\section{Variationally enhanced sampling in energy and volume: a worked problem}

\subsection{Statement}

A periodic cell of a model liquid, which stands for liquid silicon, is sampled classically in the isothermal--isobaric ensemble at temperature $T=2000$~K and pressure $P=1$~GPa. We write $\beta=1/k_BT$. The collective variables are the potential energy $E$ and the volume $v$ of the cell. Let $g(E,v)$ be the configurational density of states, which does not depend on $T$ or $P$. The free-energy surface $F(E,v)$ is defined, up to an additive constant, by
\begin{equation}
e^{-\beta F(E,v)}\propto g(E,v)\,e^{-\beta(E+Pv)} .
\label{eq:ves-F}
\end{equation}
The model is specified by
\begin{equation}
\beta F=\frac{1}{2(1-\rho^2)}\left[\frac{(E-E_0)^2}{\sigma_E^2}-\frac{2\rho\,(E-E_0)(v-v_0)}{\sigma_E\,\sigma_v}+\frac{(v-v_0)^2}{\sigma_v^2}\right],
\label{eq:ves-model}
\end{equation}
with the assumed parameters $\sigma_E=3$~eV, $\sigma_v=50$~\AA$^3$ and $\rho=0.3$. All numerical results below belong to this model and are not properties of real silicon.

At every temperature and pressure the states are confined to the window $|E-E_0|\le\Delta_E=15$~eV, $|v-v_0|\le\Delta_v=200$~\AA$^3$, with $v_0>\Delta_v$. The values of $E_0$ and $v_0$ drop out of the problem. The scaled variables
\begin{equation}
x=\frac{E-E_0}{\Delta_E},\qquad y=\frac{v-v_0}{\Delta_v}
\end{equation}
map the window onto the square $[-1,1]^2$. An integral without limits runs over this square with measure $dx\,dy$, so that all probability densities are dimensionless.

A bias $V(x,y)$ added to the potential energy produces the density
\begin{equation}
p_V=\frac{e^{-\beta(F+V)}}{Z_V},\qquad Z_V=\int e^{-\beta(F+V)} ,
\label{eq:ves-pV}
\end{equation}
and $p_0$ and $Z_0$ denote the case $V=0$. For a normalised target density $p$ the functional of variationally enhanced sampling is
\begin{equation}
\Omega[V]=k_BT\ln\frac{Z_V}{Z_0}+\int p\,V .
\label{eq:ves-Omega}
\end{equation}
Averages over $p$, $p_V$ and $p_0$ are written $\langle\cdot\rangle_p$, $\langle\cdot\rangle_V$ and $\langle\cdot\rangle_0$. The target is uniform, $p=1/4$. The bias is expanded in products of the Chebyshev polynomials $\mathsf T_0(x)=1$, $\mathsf T_1(x)=x$ and $\mathsf T_2(x)=2x^2-1$,
\begin{equation}
V=\sum_{1\le i+j\le 2}a_{ij}\,\mathsf T_i(x)\,\mathsf T_j(y),
\label{eq:ves-basis}
\end{equation}
where the five coefficients are energies, taken in the order $a_{10},a_{01},a_{20},a_{11},a_{02}$.

\begin{enumerate}
\item[(a)] Show that $\Omega$ is convex, find its minimiser, and derive its gradient and Hessian for a linear basis.
\item[(b)] Find the optimal coefficients and the minimum of $\Omega$.
\item[(c)] Find the gradient at $V=0$ and the Hessian at the minimum. Determine the step size for which steepest descent converges fastest near the minimum.
\item[(d)] Repeat the minimisation with the mixed coefficient $a_{11}$ held at zero.
\item[(e)] Reweight to $T'=2400$~K and $P'=2$~GPa. Find the mean energy and volume there. How many independent samples give the normalisation of the weights with a relative standard deviation $\epsilon=0.1$, without bias and with the optimal bias?
\end{enumerate}

\subsection{Solution}

\subsubsection*{(a) The variational principle}

In this part $F$ and $V$ are any continuous functions on the square, and $p$ is any continuous, positive, normalised density. The Kullback--Leibler divergence of a positive normalised density $q$ from $p$ is
\begin{equation}
D(p\|q)=\int p\ln\frac{p}{q}.
\end{equation}
By Gibbs' inequality $D(p\|q)\ge0$, with equality precisely when $q=p$. Taking the logarithm of Eq.~\eqref{eq:ves-pV} and averaging over $p$ gives
\begin{equation}
D(p\|p_V)=\langle\ln p\rangle_p+\beta\langle F\rangle_p+\beta\langle V\rangle_p+\ln Z_V .
\label{eq:ves-KL}
\end{equation}
When the same expression for $V=0$ is subtracted, the first two terms cancel and the remainder is $\beta$ times Eq.~\eqref{eq:ves-Omega}:
\begin{equation}
\beta\,\Omega[V]=D(p\|p_V)-D(p\|p_0).
\label{eq:ves-identity}
\end{equation}
The last term does not depend on $V$. Hence $\Omega$ is smallest when $p_V=p$, which by Eq.~\eqref{eq:ves-pV} means
\begin{equation}
V^*=-F-k_BT\ln p+\text{const},\qquad \Omega[V^*]=-k_BT\,D(p\|p_0).
\label{eq:ves-min}
\end{equation}
The constant is free because a constant added to $V$ leaves $p_V$, and therefore $\Omega$, unchanged. For this reason the term $a_{00}$ is absent from Eq.~\eqref{eq:ves-basis}.

To establish convexity, follow the line $V_s=V+sW$, with $W$ continuous. Differentiation of Eq.~\eqref{eq:ves-pV} yields
\begin{equation}
\frac{d\ln Z_{V_s}}{ds}=-\beta\langle W\rangle_{V_s},\qquad
\frac{\partial p_{V_s}}{\partial s}=-\beta\left(W-\langle W\rangle_{V_s}\right)p_{V_s},
\label{eq:ves-line}
\end{equation}
so that
\begin{equation}
\frac{d\Omega}{ds}=\langle W\rangle_p-\langle W\rangle_{V_s},\qquad
\frac{d}{ds}\frac{d\Omega}{ds}=\beta\left\langle\left(W-\langle W\rangle_{V_s}\right)^2\right\rangle_{V_s}\ge0 .
\end{equation}
Thus $\Omega$ is convex. Since $p_{V_s}$ is positive, the convexity is strict along every direction $W$ that is not constant.

For a linear expansion $V=\sum_k a_kf_k$ we have $\partial V/\partial a_k=f_k$. Taking the basis functions in turn for $W$ in Eq.~\eqref{eq:ves-line} gives the gradient and the Hessian,
\begin{equation}
G_k=\frac{\partial\Omega}{\partial a_k}=\langle f_k\rangle_p-\langle f_k\rangle_V ,
\label{eq:ves-grad}
\end{equation}
\begin{equation}
H_{kl}=\frac{\partial G_k}{\partial a_l}=\beta\left(\langle f_kf_l\rangle_V-\langle f_k\rangle_V\langle f_l\rangle_V\right).
\label{eq:ves-hess}
\end{equation}
Both consist of averages over the target and the biased ensemble, and can be estimated without knowledge of $F$. For dimensionless $f_k$ the gradient is dimensionless and the Hessian is an inverse energy. No nonzero combination of the five functions in Eq.~\eqref{eq:ves-basis} is constant, so $H$ is positive definite. A stationary point in this basis, or in any subset of it, is therefore the unique minimum in that set.

\subsubsection*{(b) Optimal coefficients}

The thermal energy is $k_BT=0.1723$~eV. In the scaled variables Eq.~\eqref{eq:ves-model} becomes
\begin{equation}
\beta F=Ax^2+By^2+Cxy ,
\end{equation}
with the dimensionless coefficients
\begin{equation}
\begin{aligned}
A&=\frac{\Delta_E^2}{2(1-\rho^2)\sigma_E^2}=13.74,\\
B&=\frac{\Delta_v^2}{2(1-\rho^2)\sigma_v^2}=8.791,\\
C&=-\frac{\rho\,\Delta_E\Delta_v}{(1-\rho^2)\sigma_E\sigma_v}=-6.593.
\end{aligned}
\end{equation}
For a uniform target Eq.~\eqref{eq:ves-min} reads $V^*=-F+\text{const}$. Because $x^2=[\mathsf T_2(x)+1]/2$ and $xy=\mathsf T_1(x)\mathsf T_1(y)$, this bias lies in the span of the basis. Comparison of coefficients gives $a_{10}^*=a_{01}^*=0$ and
\begin{equation}
\begin{aligned}
a_{20}^*&=-\frac{A}{2}\,k_BT=-1.18\ \text{eV},\\
a_{11}^*&=-C\,k_BT=1.14\ \text{eV},\\
a_{02}^*&=-\frac{B}{2}\,k_BT=-0.758\ \text{eV}.
\end{aligned}
\label{eq:ves-opt}
\end{equation}

The normalisations needed here and below all have the form
\begin{equation}
J(A,B,C,\lambda_x,\lambda_y)=\int e^{-Ax^2-By^2-Cxy-\lambda_xx-\lambda_yy}
=\int_{-1}^{1}e^{-Ax^2-\lambda_xx}\,K(B,Cx+\lambda_y)\,dx .
\label{eq:ves-J}
\end{equation}
The inner integral follows, for $B>0$, by completing the square:
\begin{equation}
K(B,h)=\int_{-1}^{1}e^{-By^2-hy}\,dy
=\sqrt{\frac{\pi}{4B}}\;e^{h^2/4B}\left[\operatorname{erf}\frac{2B+h}{2\sqrt B}+\operatorname{erf}\frac{2B-h}{2\sqrt B}\right].
\end{equation}
Integrating the $y$ derivative of the same exponential from $-1$ to $1$ gives its first moment,
\begin{equation}
K_1(B,h)=\int_{-1}^{1}y\,e^{-By^2-hy}\,dy=\frac{2e^{-B}\sinh h-h\,K(B,h)}{2B}.
\end{equation}
A factor $x$ or $x^2$ in an average is inserted directly into the last integral of Eq.~\eqref{eq:ves-J}, and a factor $y$ replaces $K$ by $K_1$. The remaining integral over $x$ is done by numerical quadrature.

This gives $Z_0=J(A,B,C,0,0)=0.2997$. The uniform target has $\langle x^2\rangle_p=\langle y^2\rangle_p=1/3$ and $\langle xy\rangle_p=0$, so Eq.~\eqref{eq:ves-KL} yields
\begin{equation}
D(p\|p_0)=\frac{A+B}{3}+\ln\frac{Z_0}{4}=4.92.
\end{equation}
By Eq.~\eqref{eq:ves-min} the functional falls from $\Omega[0]=0$ to
\begin{equation}
\Omega[V^*]=-k_BT\,D(p\|p_0)=-0.848\ \text{eV}.
\end{equation}

\subsubsection*{(c) Gradient, Hessian and step size}

Both $p$ and $p_0$ are invariant under the inversion $(x,y)\to(-x,-y)$, so $G_{10}=G_{01}=0$ at $V=0$. The unbiased second moments are $\langle x^2\rangle_0=0.0400$, $\langle xy\rangle_0=0.0150$ and $\langle y^2\rangle_0=0.0624$; the last is obtained like the first, with $A$ and $B$ interchanged. Equation~\eqref{eq:ves-grad} then gives
\begin{equation}
\begin{aligned}
G_{20}&=2\left(\tfrac{1}{3}-\langle x^2\rangle_0\right)=0.587,\\
G_{11}&=-\langle xy\rangle_0=-0.0150,\\
G_{02}&=2\left(\tfrac{1}{3}-\langle y^2\rangle_0\right)=0.542.
\end{aligned}
\end{equation}
A first step along $-G$ thus gives each of these three coefficients the sign that it has in Eq.~\eqref{eq:ves-opt}.

At the minimum $p_V=p$, so the covariances in Eq.~\eqref{eq:ves-hess} are those of two independent uniform variables. From $\langle x^2\rangle_p=1/3$ and $\langle x^4\rangle_p=1/5$ we obtain the variances $1/3$ for $\mathsf T_1(x)$, $1/9$ for $xy$, and $\kappa=4\left(\tfrac{1}{5}-\tfrac{1}{9}\right)=0.356$ for $\mathsf T_2(x)$. The covariance of $\mathsf T_2(x)$ and $\mathsf T_2(y)$ vanishes by independence, and all other off-diagonal elements vanish by parity in $x$ or in $y$. Hence
\begin{equation}
H^*=\beta\,\operatorname{diag}\left(\tfrac{1}{3},\ \tfrac{1}{3},\ \kappa,\ \tfrac{1}{9},\ \kappa\right).
\end{equation}
The extreme eigenvalues are $H_{\min}=\beta/9=0.645$~eV$^{-1}$, which belongs to the mixed term, and $H_{\max}=\kappa\beta=2.06$~eV$^{-1}$.

Steepest descent is the iteration $a^{(n+1)}=a^{(n)}-\mu\,G(a^{(n)})$, where the step size $\mu$ is an energy. We take the gradient to be free of sampling noise and linearise in the error $\delta^{(n)}=a^{(n)}-a^*$:
\begin{equation}
\delta^{(n+1)}=(1-\mu H^*)\,\delta^{(n)} .
\end{equation}
Every component of the error decays if
\begin{equation}
0<\mu<\frac{2}{H_{\max}}=\frac{2}{\kappa\beta}=0.969\ \text{eV}.
\end{equation}
The largest modulus among the eigenvalues of $1-\mu H^*$ is least when $1-\mu H_{\min}=\mu H_{\max}-1$, that is, for
\begin{equation}
\mu_{\text{opt}}=\frac{2}{H_{\min}+H_{\max}}=\frac{2}{(\kappa+1/9)\beta}=0.739\ \text{eV}.
\end{equation}
With this step each component of the error is multiplied by a factor of modulus at most $(H_{\max}-H_{\min})/(H_{\max}+H_{\min})=0.524$ per iteration. The factor does not depend on $\sigma_E$, $\sigma_v$ or $\rho$, because $H^*/\beta$ is fixed by the basis and the target whenever the basis contains $V^*$.

\subsubsection*{(d) Basis without the mixed term}

With $a_{11}=0$ the term $Cxy$ cannot be cancelled, and $p_V$ cannot equal $p$. By Eq.~\eqref{eq:ves-identity}, minimising $\Omega$ then selects the density closest to the target in the sense of $D(p\|p_V)$. By Eq.~\eqref{eq:ves-grad}, this density reproduces the target averages of the four remaining basis functions.

We try $a_{10}=a_{01}=0$ and $A+2\beta a_{20}=B+2\beta a_{02}=t$, for which
\begin{equation}
p_V=\frac{e^{-t(x^2+y^2)-Cxy}}{J(t,t,C,0,0)} .
\end{equation}
Inversion symmetry makes $G_{10}$ and $G_{01}$ vanish. Symmetry under the exchange of $x$ and $y$ reduces $G_{20}=G_{02}=0$ to the single condition $\langle x^2\rangle_V=1/3$, or
\begin{equation}
\int_{-1}^{1}\left(x^2-\tfrac{1}{3}\right)K(t,Cx)\,e^{-tx^2}\,dx=0 .
\end{equation}
Its numerical root is $t=2.852$. The trial bias is thus stationary, and by part (a) it is the unique minimum in the reduced basis. We call it $V_r$. Its coefficients are
\begin{equation}
\begin{aligned}
a_{20}^{r}&=\tfrac{1}{2}(t-A)\,k_BT=-0.938\ \text{eV},\\
a_{02}^{r}&=\tfrac{1}{2}(t-B)\,k_BT=-0.512\ \text{eV}.
\end{aligned}
\end{equation}
Each lies above its value in Eq.~\eqref{eq:ves-opt} by $t\,k_BT/2=0.246$~eV, so the optimum in the reduced basis differs from the truncated expansion of $V^*$. The remaining divergence is
\begin{equation}
D(p\|p_{V_r})=\frac{2t}{3}+\ln\frac{J(t,t,C,0,0)}{4}=1.29,
\end{equation}
and Eq.~\eqref{eq:ves-identity} gives $\Omega[V_r]=-0.626$~eV. This exceeds the full minimum by $k_BT\,D(p\|p_{V_r})=0.222$~eV.

The omitted function has the gradient $G_{11}=-\langle xy\rangle_{V_r}=-0.273$. Its nonzero value shows, from an average in the biased ensemble alone, that adding the mixed term lowers $\Omega$. The correlation coefficient of energy and volume under $V_r$ is $3\langle xy\rangle_{V_r}=0.818$, larger than the unbiased value $\langle xy\rangle_0/(\langle x^2\rangle_0\langle y^2\rangle_0)^{1/2}=0.300$, whereas the target has none.

\subsubsection*{(e) Reweighting}

Let $\beta'=1/k_BT'$. Since $g$ is the same at both state points, Eq.~\eqref{eq:ves-F} shows that the density at $(T',P')$ is
\begin{equation}
q=\frac{e^{-\beta F-\lambda_xx-\lambda_yy}}{Z'},\qquad Z'=J(A,B,C,\lambda_x,\lambda_y),
\end{equation}
with
\begin{equation}
\lambda_x=(\beta'-\beta)\,\Delta_E=-14.51,\qquad
\lambda_y=(\beta'P'-\beta P)\,\Delta_v=4.829.
\end{equation}
A sample drawn from $p_V$ receives the weight $w=e^{\beta V-\lambda_xx-\lambda_yy}$, which is proportional to $q/p_V$. The average of a function $O(x,y)$ at the new state point is then $\langle O\rangle_q=\langle wO\rangle_V/\langle w\rangle_V$, whatever the bias. Quadrature gives $Z'=14.50$ and
\begin{equation}
\begin{aligned}
\langle E\rangle_q-E_0&=\Delta_E\langle x\rangle_q=7.56\ \text{eV},\\
\langle v\rangle_q-v_0&=\Delta_v\langle y\rangle_q=-17.1\ \text{\AA}^3 .
\end{aligned}
\end{equation}

The bias does affect the statistical error. For $M$ independent samples, the sample mean of $w$ has the variance $(\langle w^2\rangle_V-\langle w\rangle_V^2)/M$. Dividing by $\langle w\rangle_V^2$ and equating the result to $\epsilon^2$ gives
\begin{equation}
M=\frac{R-1}{\epsilon^2},\qquad R=\frac{\langle w^2\rangle_V}{\langle w\rangle_V^2}=\int\frac{q^2}{p_V}.
\label{eq:ves-M}
\end{equation}
Without bias $p_V=e^{-\beta F}/Z_0$, and with the optimal bias $p_V=1/4$. The two ratios are
\begin{equation}
\begin{aligned}
R_0&=\frac{Z_0\,J(A,B,C,2\lambda_x,2\lambda_y)}{Z'^2}=1130,\\
R_*&=\frac{4}{Z'^2}\int e^{-2(\beta F+\lambda_xx+\lambda_yy)}=6.77.
\end{aligned}
\end{equation}
For $\epsilon=0.1$, Eq.~\eqref{eq:ves-M} requires $M_0=1.13 \times 10^{5}$ independent samples without bias and $M_*=577$ with the bias of Eq.~\eqref{eq:ves-opt}. For this model and this pair of state points, the bias that minimises $\Omega$ reduces the required number of independent samples by a factor of $195$.

The scaled energy $x$ runs across the window in the figure, which shows the densities $p_0$ and $p_{V^*}$ at $T=2000$~K and $P=1$~GPa and the density $q$ at $T'=2400$~K and $P'=2$~GPa, each integrated over $y$. The density $q$ is centred near $\langle x\rangle_q=0.504$, in the tail of $p_0$, so that without bias a few rare samples carry most of the weight. The optimal bias makes the sampled density flat and covers the whole range in which $q$ is appreciable.

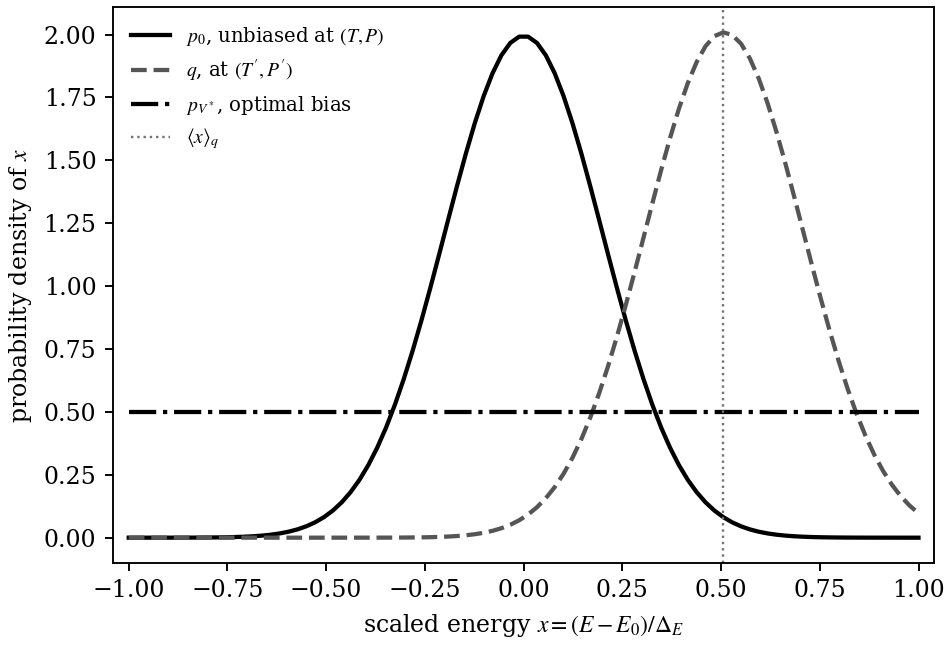

